\section*{Notes: what a reflection error does to an inferred resistance}

\subsection*{Premises and groups}

I infer a device resistance $R=V/I>0$ from the plateau of a reflected pulse. The line is lossless with a known real impedance $Z_0$, and the device is purely resistive on the plateau. I define $\Gamma$ as reflected over incident voltage at the device plane, so that
\begin{equation}
\Gamma=\frac{R-Z_0}{R+Z_0},\qquad R=Z_0\,\frac{1+\Gamma}{1-\Gamma}.
\label{eq:gamma}
\end{equation}
The reading is $\Gamma+\delta$, where $\delta$ is a signed absolute error with $|\delta|\le\Delta$. I take no other error into account.

Two quantities carry the dimension of resistance and $\delta$ carries none. The fractional error $\varepsilon=(R_{\rm inferred}-R)/R$ can therefore depend on two groups, $r=R/Z_0$ and $\delta$. Putting $\Gamma+\delta$ into the second part of \eqref{eq:gamma}, with $1+\Gamma=2r/(1+r)$ and $1-\Gamma=2/(1+r)$, I get
\begin{equation}
\varepsilon=\frac{A\,\delta}{1-\tfrac12(1+r)\delta},\qquad
A=\frac{(1+r)^2}{2r}=\frac{(R+Z_0)^2}{2RZ_0}.
\label{eq:full}
\end{equation}
This gives a finite positive resistance for $-2r/(1+r)<\delta<2/(1+r)$. To first order in $\delta$ it reduces to $\varepsilon=A\delta$, so $A$ is the error amplification.

\subsection*{Where the amplification comes from}

The device voltage is proportional to $1+\Gamma$ and the current to $1-\Gamma$. To first order their fractional errors are
\begin{equation}
\frac{\delta V}{V}=\frac{1+r}{2r}\,\delta,\qquad
\frac{\delta I}{I}=-\frac{1+r}{2}\,\delta .
\label{eq:vi}
\end{equation}
The signs are opposite, so the two magnitudes add in $V/I$, and their sum is $A\delta$. At large $r$ the current dominates, because it is the small difference of two nearly equal waves. At small $r$ the voltage plays that part.

\subsection*{Regimes of $R$ at fixed $Z_0$}

Expanding the square gives three terms,
\begin{equation}
A=\frac r2+1+\frac1{2r}.
\label{eq:three}
\end{equation}
I read the outer regimes from it directly:
\begin{equation}
A=\frac{Z_0}{2R}\left(1+\frac{2R}{Z_0}+\dots\right)\ (R\ll Z_0),\qquad
A=\frac{R}{2Z_0}\left(1+\frac{2Z_0}{R}+\dots\right)\ (R\gg Z_0).
\end{equation}
For the middle I set $u=\ln r$, which turns \eqref{eq:three} into
\begin{equation}
A=1+\cosh u=2+\frac{u^2}{2}+O(u^4).
\end{equation}
The minimum is $A=2$ at $R=Z_0$, and $A$ is unchanged under $r\to1/r$. Even a matched device thus doubles the reflection error.

I place the crossovers where an outer leading term equals the minimum value 2. That happens at $R=Z_0/4$ and $R=4Z_0$, where the full amplification is $25/8$.

The absolute error scales differently. To first order its magnitude is
\begin{equation}
|\delta R|=\frac{(R+Z_0)^2}{2Z_0}\,\Delta
=\left(\frac{Z_0}{2}+R+\frac{R^2}{2Z_0}\right)\Delta .
\end{equation}
It tends to the floor $Z_0\Delta/2$ for small $R$ and grows as $R^2$ for large $R$. These two asymptotes cross at $R=Z_0$. The fractional error diverges at small $R$ because a fixed floor is divided by a vanishing resistance.

\subsection*{Regimes of $Z_0$ at fixed $R$}

Since $A$ is symmetric in $R$ and $Z_0$, the best line for a given device has $Z_0=R$. For $Z_0\ll R$ the amplification falls as $1/Z_0$, with the constant 1 as leading correction. For $Z_0\gg R$ it rises as $Z_0/(2R)$, with the same correction. Doubling a small $Z_0$ at fixed $\Delta$ therefore removes slightly less than half of the amplification.

\subsection*{Regimes of $\delta$}

With $X=(1+r)\Delta/2$, equation \eqref{eq:full} gives the upward and downward limits
\begin{equation}
\varepsilon_+=\frac{A\Delta}{1-X},\qquad
|\varepsilon_-|=\frac{A\Delta}{1+X}.
\label{eq:limits}
\end{equation}
For $X\ll1$ the leading corrections to $A\Delta$ are the factors $1+X$ and $1-X$. The upper limit becomes infinite at $X=1$. The lower limit of the resistance reaches zero at the reciprocal value of $r$. The two ends are
\begin{equation}
R_{\rm top}=Z_0\,\frac{2-\Delta}{\Delta},\qquad
R_{\rm bottom}=Z_0\,\frac{\Delta}{2-\Delta}.
\end{equation}
For $\Delta<2/5$ they lie outside the crossovers at $4Z_0$ and $Z_0/4$.

Near the upper end both groups merge into one. I hold $s=r\delta/2$ fixed and let $r\to\infty$:
\begin{equation}
\varepsilon=\frac{s}{1-s}\left[1+\frac{2-s}{(1-s)\,r}+O(r^{-2})\right].
\label{eq:collapse}
\end{equation}
At the lower end I hold $t=\delta/(2r)$ fixed and let $r\to0$, which gives $\varepsilon\to t$. So $A$ is symmetric under $r\to1/r$, but the finite error in $R$ is not: a high resistance acquires a skewed interval, while a low one keeps a nearly symmetric interval.

\subsection*{Numbers for the device}

The device has $R=$ 5000~$\Omega$. I assume a line of 50~$\Omega$ and a reflection error $\Delta=$ 0.002. The results below belong to this model. Here $r=$ 100, $\Gamma=$ 0.9802 and $A=$ 51.0.

By \eqref{eq:vi} the current is uncertain by 10.1\% and the voltage by 0.101\%. The first-order error in $R$ is 10.2\%, or 510~$\Omega$. For comparison I evaluate \eqref{eq:limits} also at the matched and the reciprocal resistance:

\begin{center}
\begin{tabular}{cccc}
$R$ ($\Omega$) & $A\Delta$ (\%) & $\varepsilon_+$ (\%) & $|\varepsilon_-|$ (\%)\\
\hline
0.500 & 10.20 & 10.21 & 10.19\\
50 & 0.4000 & 0.4008 & 0.3992\\
5000 & 10.20 & 11.35 & 9.265
\end{tabular}
\end{center}

The first and last rows share one amplification, and the last row shows the skew. The leading term of \eqref{eq:collapse} gives $\varepsilon_+=$ 11.11\% for the device, and the correction brings it to 11.35\%.

The outer regimes begin at 12.5~$\Omega$ and 200~$\Omega$, so the device lies in the high-resistance regime. The ends of the invertible range are $R_{\rm bottom}=$ 0.0501~$\Omega$ and $R_{\rm top}=$ 50.0~k$\Omega$.

Next I ask which resistances meet a first-order tolerance $p$. The condition $A\Delta\le p$ reads $r+1/r\le2q$ with $q=p/\Delta-1$. For $p\ge2\Delta$ its solution is
\begin{equation}
q-\sqrt{q^2-1}\ \le\ \frac{R}{Z_0}\ \le\ q+\sqrt{q^2-1}.
\end{equation}
For $p=$ 5\% the window runs from 1.04~$\Omega$ to 2400~$\Omega$, and the device falls outside it. To bring the device in on the same line I need $\Delta\le p/A$, which is 0.0980\% of the incident amplitude. If I instead keep $\Delta$ and assume a line of 100~$\Omega$, the amplification drops to 26.0 and the first-order error to 5.20\%, which still misses the tolerance.

$R$ is varied in the figure, with the line held at $Z_0=$ 50~$\Omega$ and the reflection error at $\Delta=$ 0.002; the curves are the first-order error $A\Delta$ and the two limits of \eqref{eq:limits}. All three nearly coincide at low and matched resistance, but towards high resistance $\varepsilon_+$ climbs above $A\Delta$ and $|\varepsilon_-|$ falls below it. The first-order curve lies below the tolerance of 5\% only in the window around $Z_0$, and the device sits to the right of it.

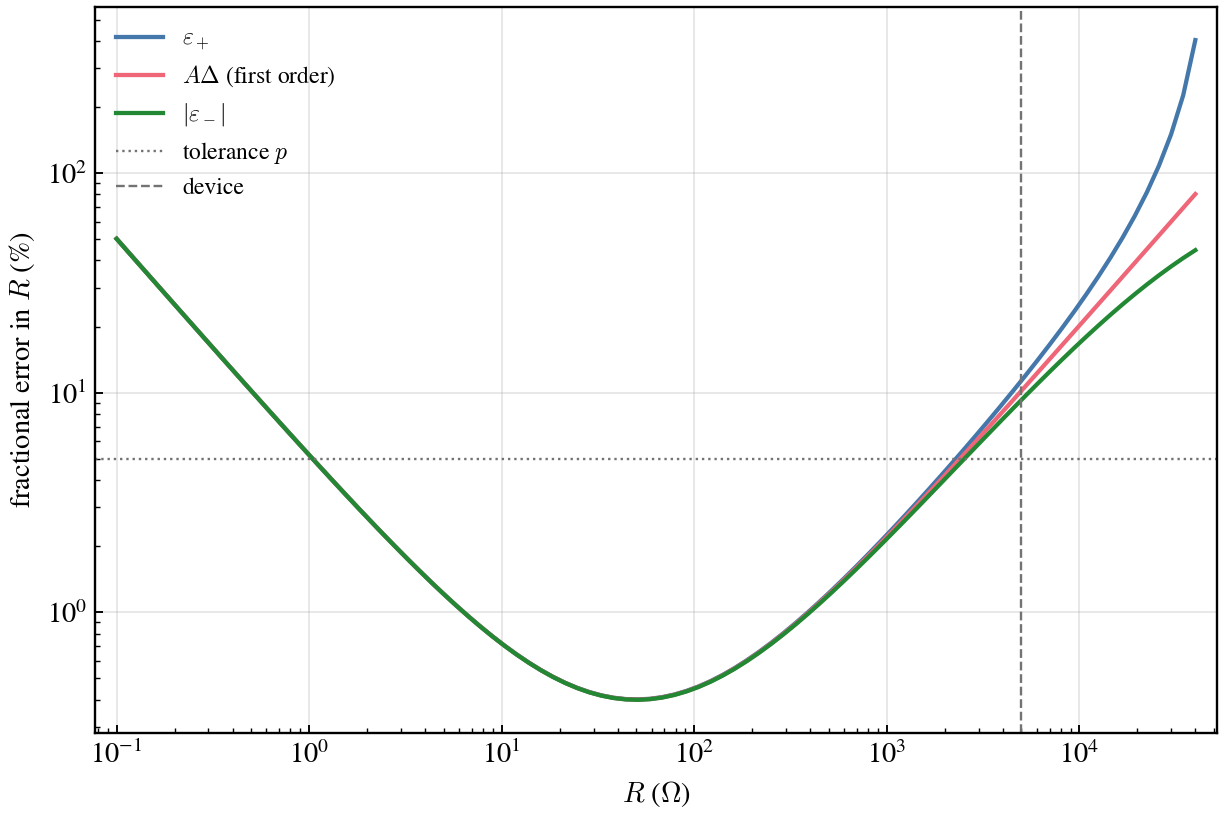

